Multilevel Monte Carlo: the cost of a mean over device variability

1. Premises

I want the mean of a device output Q over a random geometry, to a prescribed root-mean-square (rms) error ε, and I want to know how the work grows as ε falls. I write ω for one realisation of the geometry, E for the mean over ω and Var for the variance. Q(ω) is the output of the continuous device equations, and I take it to have a finite variance.

I fix a coarsest mesh of spacing h_0 and refine it by halving, so that level ℓ = 0, 1, 2, … has spacing h_ℓ = h_0 2^(−ℓ). The output computed on level ℓ is Q_ℓ(ω). I define the level differences

Y_0 = Q_0,   Y_ℓ = Q_ℓ − Q_(ℓ−1) for ℓ ≥ 1,   (1)

where both terms of a difference are computed for the same ω. Each level has a bias B_ℓ = E[Q_ℓ] − E[Q], a variance V_ℓ = Var Y_ℓ and a cost C_ℓ > 0. This cost is the work for one sample of Y_ℓ and includes both solves when ℓ ≥ 1.

I assume that there are positive constants b, v, c and positive exponents α, β, γ, all independent of ℓ, for which the following premises hold.

P1. The bias is bounded by |B_ℓ| ≤ b (h_ℓ/h_0)^α = b 2^(−αℓ).

P2. The variance is bounded by V_ℓ ≤ v (h_ℓ/h_0)^β = v 2^(−βℓ).

P3. The cost is bounded by C_ℓ ≤ c (h_ℓ/h_0)^(−γ) = c 2^(γℓ).

P4. The exponents satisfy α ≥ min(β, γ)/2.

P5. All draws of ω are independent, within a level and between levels. The number of levels and the numbers of samples are fixed before sampling. I treat B_ℓ, V_ℓ and C_ℓ as known for this purpose and do not count the work of finding them.

2. The estimator and its error

Let L be the finest level used. The sum of the differences (1) from 0 to L telescopes to Q_L, so by linearity of the mean

E[Q_L] = Σ E[Y_ℓ].

Here and below, Σ without limits runs over ℓ = 0, …, L. I draw N_ℓ ≥ 1 samples of Y_ℓ, call their arithmetic mean Z_ℓ, and take as my estimator

Z = Σ Z_ℓ.   (2)

Each Z_ℓ has mean E[Y_ℓ], hence E[Z] = E[Q_L]. By P5 the variance of Z_ℓ is V_ℓ/N_ℓ and the covariances between different Z_ℓ vanish. The variance of the estimator and the total work W are therefore

Var Z = Σ V_ℓ/N_ℓ,   W = Σ N_ℓ C_ℓ.   (3)

To find the error I write Z − E[Q] = (Z − E[Z]) + B_L, square, and take the mean. The cross term vanishes because B_L is a constant and Z − E[Z] has zero mean. This leaves

E[(Z − E[Q])²] = Σ V_ℓ/N_ℓ + B_L².   (4)

I give each term half of the allowed mean-square error. The rms error is then at most ε if

|B_L| ≤ ε/√2   and   Σ V_ℓ/N_ℓ ≤ ε²/2.   (5)

The first condition does not contain the sample numbers, so I use it to fix L and then meet the second by choosing the N_ℓ.

3. The finest level

I introduce the dimensionless tolerance

η = ε/(√2 b)

and restrict it to 0 < η ≤ 1/e, with e the base of the natural logarithm. Then η < 1 and ln(1/η) ≥ 1.

I choose L as the smallest level with |B_L| ≤ ε/√2. To see that it exists, let L* be the smallest integer not less than log₂(1/η)/α. Then 2^(−αL*) ≤ η, and P1 gives |B_L*| ≤ bη = ε/√2. Thus L ≤ L*. Rounding up to an integer adds less than 1, so

L < 1 + ln(1/η)/(α ln 2),   or equivalently   2^L < 2 η^(−1/α).   (6)

4. The numbers of samples

For this L, I look for the least work that meets the variance condition in (5). I define

S = Σ √(V_ℓ C_ℓ).

Each term is the product of √(V_ℓ/N_ℓ) and √(N_ℓ C_ℓ). The Cauchy–Schwarz inequality and (3) then give, for any positive sample numbers,

S² ≤ (Σ V_ℓ/N_ℓ)(Σ N_ℓ C_ℓ) = W Var Z.   (7)

Any allocation with Var Z ≤ ε²/2 therefore costs at least 2S²/ε². I claim that this lower bound is reached by the real numbers

x_ℓ = (2S/ε²) √(V_ℓ/C_ℓ).   (8)

Substitution confirms both the variance and the work:

Σ V_ℓ/x_ℓ = (ε²/(2S)) Σ √(V_ℓ C_ℓ) = ε²/2,

Σ x_ℓ C_ℓ = (2S/ε²) Σ √(V_ℓ C_ℓ) = 2S²/ε².

A level with V_ℓ = 0 contributes no variance and is left out of the first sum. If all V_ℓ vanish, the variance condition holds for any sample numbers.

Sample numbers have to be whole and at least 1, so I set

N_ℓ = ⌊x_ℓ⌋ + 1,   (9)

where ⌊x⌋ is the largest integer not exceeding x. Since N_ℓ > x_ℓ, the variance condition still holds. Since N_ℓ ≤ x_ℓ + 1, the rounding costs at most one extra sample on each level. The work is thus enclosed by

2S²/ε² ≤ W ≤ 2S²/ε² + Σ C_ℓ.   (10)

Both conditions (5) are now met, and it remains to bound the two terms on the right of (10).

5. The two parts of the work

For the first term, P2 and P3 give √(V_ℓ C_ℓ) ≤ √(vc) q^ℓ, with the ratio

q = 2^((γ−β)/2).

Hence S ≤ √(vc) G, where G = Σ q^ℓ. From the definition of η I have 2/ε² = 1/(b²η²), so the first term is at most A η^(−2) G² with A = vc/b².

For the second term I use P3, factor out the finest level and extend the remaining geometric series to infinity:

Σ C_ℓ ≤ c 2^(γL) (1 + 2^(−γ) + 2^(−2γ) + …) = c 2^(γL)/(1 − 2^(−γ)).

Raising the second form of (6) to the power γ gives 2^(γL) < 2^γ η^(−γ/α). With A′ = c 2^γ/(1 − 2^(−γ)), the two bounds combine to

W ≤ A η^(−2) G² + A′ η^(−γ/α).   (11)

The constants A and A′ do not depend on ε. The first term pays for reducing the variance, and the second pays for rounding the sample numbers. I have not yet used P4.

6. The three regimes

By (8), the work x_ℓ C_ℓ assigned to level ℓ is proportional to √(V_ℓ C_ℓ), whose bound changes by the factor q from one level to the next. I therefore separate the cases q < 1, q = 1 and q > 1.

Case β > γ. Here q < 1, and the bound on the work per level is largest on the coarsest mesh. The finite sum is less than the infinite series, so G < 1/(1 − q) whatever L is. P4 reads α ≥ γ/2, that is γ/α ≤ 2. Because η < 1, this implies η^(−γ/α) ≤ η^(−2). Then (11) becomes

W ≤ [A/(1 − q)² + A′] η^(−2).   (12)

Case β = γ. Here q = 1, every level has the same bound, and G = L + 1. From (6) and ln(1/η) ≥ 1,

G < 2 + ln(1/η)/(α ln 2) ≤ [2 + 1/(α ln 2)] ln(1/η).

P4 again gives γ/α ≤ 2, and (ln η)² ≥ 1, so η^(−γ/α) ≤ η^(−2) (ln η)². Then (11) becomes

W ≤ [A (2 + 1/(α ln 2))² + A′] η^(−2) (ln η)².   (13)

Case β < γ. Here q > 1, and the bound on the work per level is largest on the finest mesh. Summing downward from that level gives

G = q^L (1 + 1/q + … + 1/q^L) < q^L/(1 − 1/q).

Since γ − β is positive, I may raise (6) to that power:

q^(2L) = (2^L)^(γ−β) < 2^(γ−β) η^(−(γ−β)/α).

The first term of (11) thus carries the power 2 + (γ − β)/α of 1/η, and the second carries the power γ/α. Their difference is

2 + (γ − β)/α − γ/α = (2α − β)/α.

In this case P4 reads α ≥ β/2, so the difference is not negative and the first power bounds both terms:

W ≤ [A 2^(γ−β)/(1 − 1/q)² + A′] η^(−2−(γ−β)/α).   (14)

The tolerance η is a fixed multiple of ε. Measuring ε in any fixed unit, I can state (12) to (14) as one result. Under P1 to P5, the estimator (2) with the sample numbers (9) has an rms error of at most ε, and as ε → 0 its work satisfies

W = O(ε^(−2)) for β > γ,

W = O(ε^(−2) (ln ε)²) for β = γ,

W = O(ε^(−2−(γ−β)/α)) for β < γ.   (15)

The notation W = O(f) means that W/f stays bounded in this limit.

7. When the orders are attained

P1 to P3 are upper bounds, and so is (15). For a converse I add the premise that the same powers also bound the three quantities from below, with positive constants b′, v′ and c′ in place of b, v and c. I consider any estimator of the form (2) on this sequence of meshes whose rms error is at most ε, with ε < b′.

By (4), its bias obeys |B_L| ≤ ε, which forces 2^L ≥ (b′/ε)^(1/α). Also by (4), its variance is at most ε², so (7) gives

W ≥ S²/ε² ≥ v′c′ G²/ε².

For β > γ, I use G ≥ 1. For β = γ, I use G = L + 1 > log₂(b′/ε)/α. For β < γ, I use G² ≥ q^(2L) ≥ (b′/ε)^((γ−β)/α). These lower bounds have the three orders in (15). Under the added premise, no other choice of L, of the N_ℓ or of the split in (5) improves the order.

The same premise shows why P4 is needed. At least one sample is taken on the finest level, so

W ≥ C_L ≥ c′ (b′/ε)^(γ/α).

If P4 fails and β ≥ γ, then γ/α > 2. If P4 fails and β < γ, then 2α − β < 0 and γ/α > 2 + (γ − β)/α. In either event that one sample grows faster in cost than (15) allows.

8. Sampling on a single mesh

For comparison I average N independent samples of Q_L on the same finest mesh. The bias is again B_L, and the variance is Var(Q_L)/N. Conditions (5) are met by

N = ⌊2 Var(Q_L)/ε²⌋ + 1.   (16)

The standard deviation of a sum is at most the sum of the standard deviations. Applied to Q_L = Σ Y_ℓ with P2, this gives √Var(Q_L) ≤ √v/(1 − 2^(−β/2)) for every L, so N = O(ε^(−2)). One solve costs at most C_L, which is O(ε^(−γ/α)) by P3 and (6). The work on a single mesh is the product,

W_single = O(ε^(−2−γ/α)).   (17)

The exponent in (15) is smaller in magnitude by γ/α when β > γ, and by β/α when β < γ.

9. The exponents α and β for a transistor with rough gate edges

I take a two-dimensional model of a double-gate silicon-on-insulator (SOI) transistor below threshold, all of whose parameters are assumed. The film is undoped, and I set its mobile charge to zero. I represent the film and its two oxides by one uniform dielectric slab of equivalent thickness t. The potential ψ then obeys Laplace's equation on the rectangle 0 < x < Λ, 0 < y < t, where Λ is the gate length in the cross-section considered.

I measure ψ from the potential imposed by the gates, so ψ = 0 at y = 0 and y = t. The source and drain boundaries are aligned with the gate edges. On them I prescribe ψ = U_S sin(πy/t) at x = 0 and ψ = U_D sin(πy/t) at x = Λ, with positive amplitudes U_S and U_D.

The cross-section cuts the two rough edges, common to both gates, at displacements ξ_1 and ξ_2 from their nominal positions. I take these to be independent and uniform on [−a, a], with 2a less than the nominal length Λ_0. Then

Λ = Λ_0 + ξ_2 − ξ_1 = Λ_0 + 2az.

The convolution of the two uniform densities gives z the triangular density 1 − |z| on [−1, 1]. The aspect ratio r = Λ/t therefore lies in a closed, bounded interval of positive numbers.

The function

ψ = sin(πy/t) [U_S sinh(π(Λ − x)/t) + U_D sinh(πx/t)]/sinh(πr)

satisfies Laplace's equation and all four boundary conditions. My output is the potential at the centre of the rectangle, which measures how far the source and drain lower the electron barrier at that point. With U = (U_S + U_D)/2 and sinh(2u) = 2 sinh u cosh u, it is

Q = U/cosh(πr/2).   (18)

On level ℓ, I fit a mesh of n × n cells to the rectangle, with n = n_ℓ = n_0 2^ℓ and n_0 ≥ 2 a power of two. The spacings are h_ℓ = t/n across the film and r h_ℓ along it. With node indexes i along x and j along y, the five-point difference equation is

ψ(i+1, j) − 2ψ(i, j) + ψ(i−1, j) + r² [ψ(i, j+1) − 2ψ(i, j) + ψ(i, j−1)] = 0.

With the overall sign reversed, its matrix is symmetric and positive definite, so the solution is unique. I try

ψ(i, j) = sin(πj/n) [U_S sinh(μ(n − i)) + U_D sinh(μi)]/sinh(μn),

which has the right boundary values. The second difference in i multiplies this function by 4 sinh²(μ/2), and the second difference in j multiplies it by −4 sin²(π/(2n)). It therefore solves the difference equation when sinh(μ/2) = r sin(π/(2n)). At the centre node i = j = n/2, I obtain

Q_ℓ = U/cosh[n_ℓ arsinh(r sin(π/(2n_ℓ)))].   (19)

To compare (19) with (18) I put θ = π/(2n). The series of the sine and of the inverse hyperbolic sine give

arsinh(r sin θ) = rθ − r(1 + r²) θ³/6 + O(θ⁵).

The argument of the cosh in (19) is then πr/2 − π³ r(1 + r²)/(48n²) + O(n^(−4)). The derivative of 1/cosh u is −sinh u/cosh² u, so

Q_ℓ − Q = K(r)/n_ℓ² + O(n_ℓ^(−4)),

K(r) = U (π³/48) r(1 + r²) sinh(πr/2)/cosh²(πr/2).   (20)

The expression (19) extends to a smooth, even function of θ, smooth also in r, and both variables range over closed, bounded intervals. Taylor's theorem then makes the remainder uniform in r. Consequently there is a constant D with

|Q_ℓ − Q| ≤ D 2^(−2ℓ)

for every level and every realisation.

Taking the mean gives P1 with α = 2 and b = D. For ℓ ≥ 1, both terms of Y_ℓ belong to the same realisation and hence to the same Q. The triangle inequality gives

|Y_ℓ| ≤ |Q_ℓ − Q| + |Q_(ℓ−1) − Q| ≤ 5D 2^(−2ℓ).

It follows that V_ℓ ≤ E[Y_ℓ²] ≤ (5D)² 2^(−4ℓ). This is P2 with β = 4, with v the larger of V_0 and (5D)².

10. The exponent γ for a sparse direct solver

I charge each sample the work of solving the difference equations by Cholesky factorisation in nested-dissection order. In a box of m × m cells, the middle row and middle column form a cross of fewer than 2m interior nodes. This cross separates four boxes of m/2 × m/2 cells. I eliminate the interiors of those boxes first, by the same rule, and the cross afterwards.

At that stage the nodes of the cross are coupled among themselves and to at most 4m nodes on the perimeter of the box. Their elimination acts on a dense matrix of order less than 6m. It takes at most κm³ operations, with a constant κ chosen to cover the assembly and the triangular substitutions as well, since these take O(m²) operations per box.

At depth k of the dissection there are 4^k boxes with m = n/2^k. Together they cost at most 4^k κ (n/2^k)³ = κn³ 2^(−k). Summing over the depths bounds one solve by

κn³ (1 + 1/2 + 1/4 + …) = 2κn³.

Since n is proportional to 1/h_ℓ, and a sample of Y_ℓ needs at most two solves, P3 holds with γ = 3.

The model thus has α = 2, β = 4 and γ = 3. P4 holds because 2 ≥ 3/2, and β > γ selects the first regime of (15). The multilevel work is O(ε^(−2)), while the single-mesh bound (17) is O(ε^(−7/2)).

11. Numerical illustration

I assume t = 15 nm, Λ_0 = 30 nm, a = 3 nm, U_S = 0.5 V and U_D = 1.3 V, so the numbers that follow are those of this model. I take n_0 = 4 and ask for an rms error ε = 0.05 mV. For the work I assume the n³ law as an equality, with one solve on the coarsest mesh as the unit. A solve on level ℓ then costs 8^ℓ, so C_0 = 1 and C_ℓ = 8^ℓ + 8^(ℓ−1) for ℓ ≥ 1.

I evaluate the means and variances by quadrature of (18) and (19) over z with the weight 1 − |z|. The output Q has a mean of 80.2 mV and a standard deviation of 20.6 mV. The bias allowed by (5) is 0.0354 mV. The level data, with the sample numbers from (8) and (9), are:

ℓ = 0: n = 4, B = 28.9 mV, √V = 21.7 mV, C = 1, N = 509437

ℓ = 1: n = 8, B = 7.60 mV, √V = 0.857 mV, C = 9, N = 6709

ℓ = 2: n = 16, B = 1.93 mV, √V = 0.233 mV, C = 72, N = 645

ℓ = 3: n = 32, B = 0.484 mV, √V = 0.0591 mV, C = 576, N = 58

ℓ = 4: n = 64, B = 0.121 mV, √V = 0.0148 mV, C = 4608, N = 6

ℓ = 5: n = 128, B = 0.0303 mV, √V = 0.00371 mV, C = 36864, N = 1

Level 5 is the first whose bias is within the allowance, so L = 5. The last two levels give B_4/B_5 = 3.999 and V_4/V_5 = 15.97, close to 2^α = 4 and 2^β = 16.

The sum S is 29.4 mV. By (10), the work lies between 6.90 × 10⁵ and 7.32 × 10⁵ units, and with the listed sample numbers it is W = 7.14 × 10⁵ units. The coarsest level takes 71.3 percent of it. The estimator has a standard deviation of 0.0350 mV, which combines with the bias in (4) to an rms error of 0.0463 mV, below the tolerance.

On the level-5 mesh alone, Q_5 has a standard deviation of 20.6 mV. Equation (16) then calls for 3.39 × 10⁵ samples at 32768 units each, a total of 1.11 × 10¹⁰ units. For the same tolerance and the same bias, the single-mesh estimate of the mean barrier lowering costs 1.55 × 10⁴ times as much as the multilevel estimate.

How does this saving depend on the tolerance? For the same device I plot against ε the single-mesh work from (16), with Var(Q_L) held at its level-5 value, and the two bounds (10) on the multilevel work, choosing L anew for each ε. As ε falls, the multilevel bounds draw together and approach growth as ε^(−2), whereas the single-mesh work grows as ε^(−2) between steps and jumps by a further factor of 8 each time the bias calls for another level.

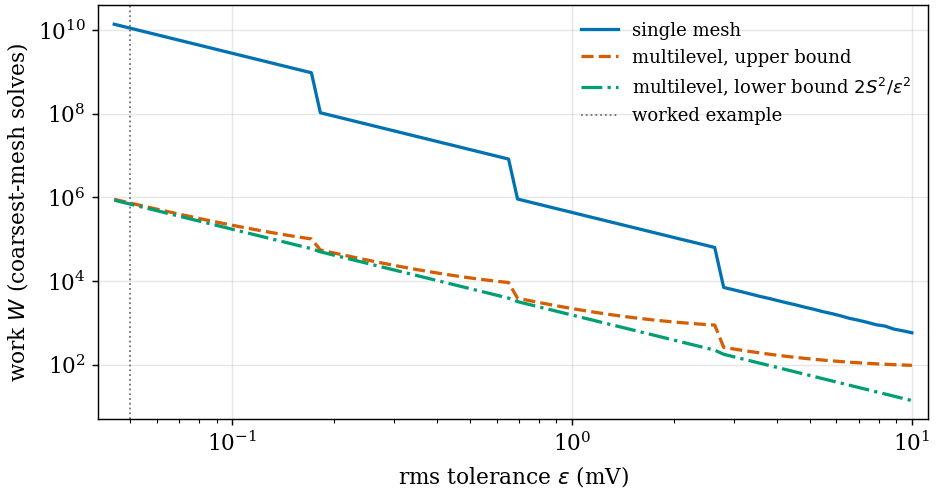

